# Prediction: atomic energies beyond a potential step

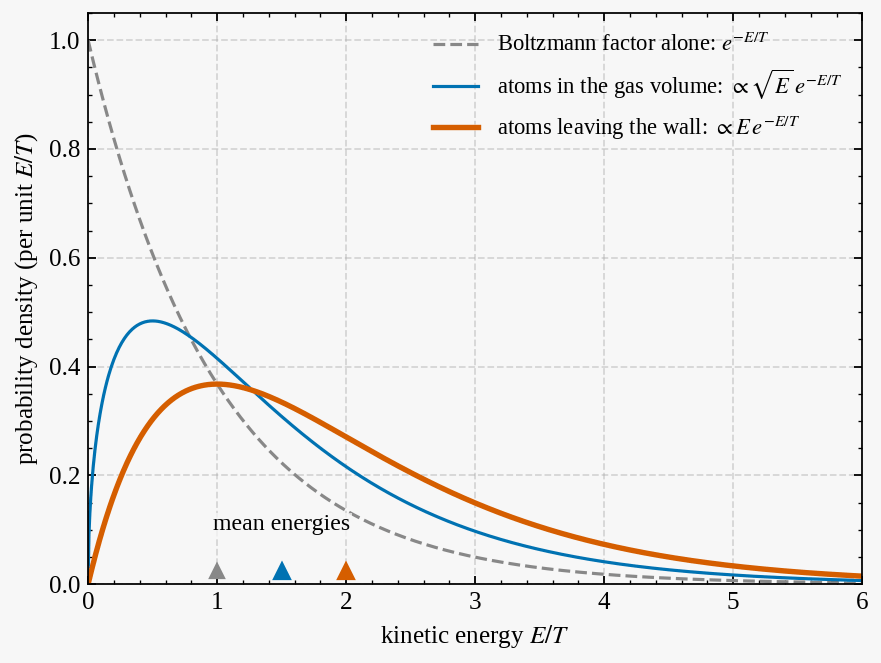

The curves are exact classical results for a dilute gas in equilibrium with a wall that re-emits atoms without memory of their arrival. $E$ is an atom's kinetic energy and $T$ the temperature in energy units.

**Grey: the weight of one state.** The Boltzmann factor only falls with energy.

**Blue: the number of states.** In three dimensions the density of states grows as $\sqrt E$. This factor pulls the curve to zero at the left edge and moves the mean up by $T/2$.

**Orange: the rate of leaving.** A flux counts atoms in proportion to their speed, which supplies another $\sqrt E$. The triangles show that it shifts the mean by the same amount again.

**The change.** Now put a potential step of height $U=T$ just in front of the wall, with a force acting only along the wall normal. Keep everything at temperature $T$, and record the kinetic energies of outgoing atoms after the climb. What happens to the orange curve?

Each atom that crosses loses $T$, so the part of the curve to the right of $E/T=1$ slides left by one unit. If that were all, the new curve would start at its maximum, since the cut falls at the orange peak.

But the climb is paid for only by motion along the normal, which carries the energy $E\cos^2\theta$, with $\theta$ the angle from the normal. A memoryless wall in equilibrium emits with a flux per solid angle proportional to $\cos\theta$, which makes $\cos^2\theta$ uniformly distributed between 0 and 1. The fraction that crosses is therefore $1-U/E$.

Apply this to the drawn curve:

- At $E/T=2$ the orange height is about 0.27. Half of these atoms cross, so a height of 0.135 lands at $E/T=1$.
- At $E/T=3$ two thirds cross. Read the height there, take two thirds of it, and place the result at $E/T=2$.

Divide each new height by the orange height already drawn where it lands. Both ratios are about 0.37, which is $e^{-1}$. The same holds at every energy:

$$E\,e^{-E/T}\left(1-\frac{U}{E}\right)=e^{-U/T}\,E'\,e^{-E'/T},\qquad E'=E-U.$$

**Prediction.** Once normalized again, the orange curve will lie exactly on the one drawn, and its triangle will not move. The blue curve will also keep its shape, because the equilibrium density beyond the step is lower by the same factor at every kinetic energy. The step thins the gas without cooling it.

What does change is the count. About 74% of the emitted atoms have a total energy above $U$, the area under the orange curve beyond $E/T=1$, yet only 37% cross. The other half of that energetic group carries too much of its energy along the wall and falls back.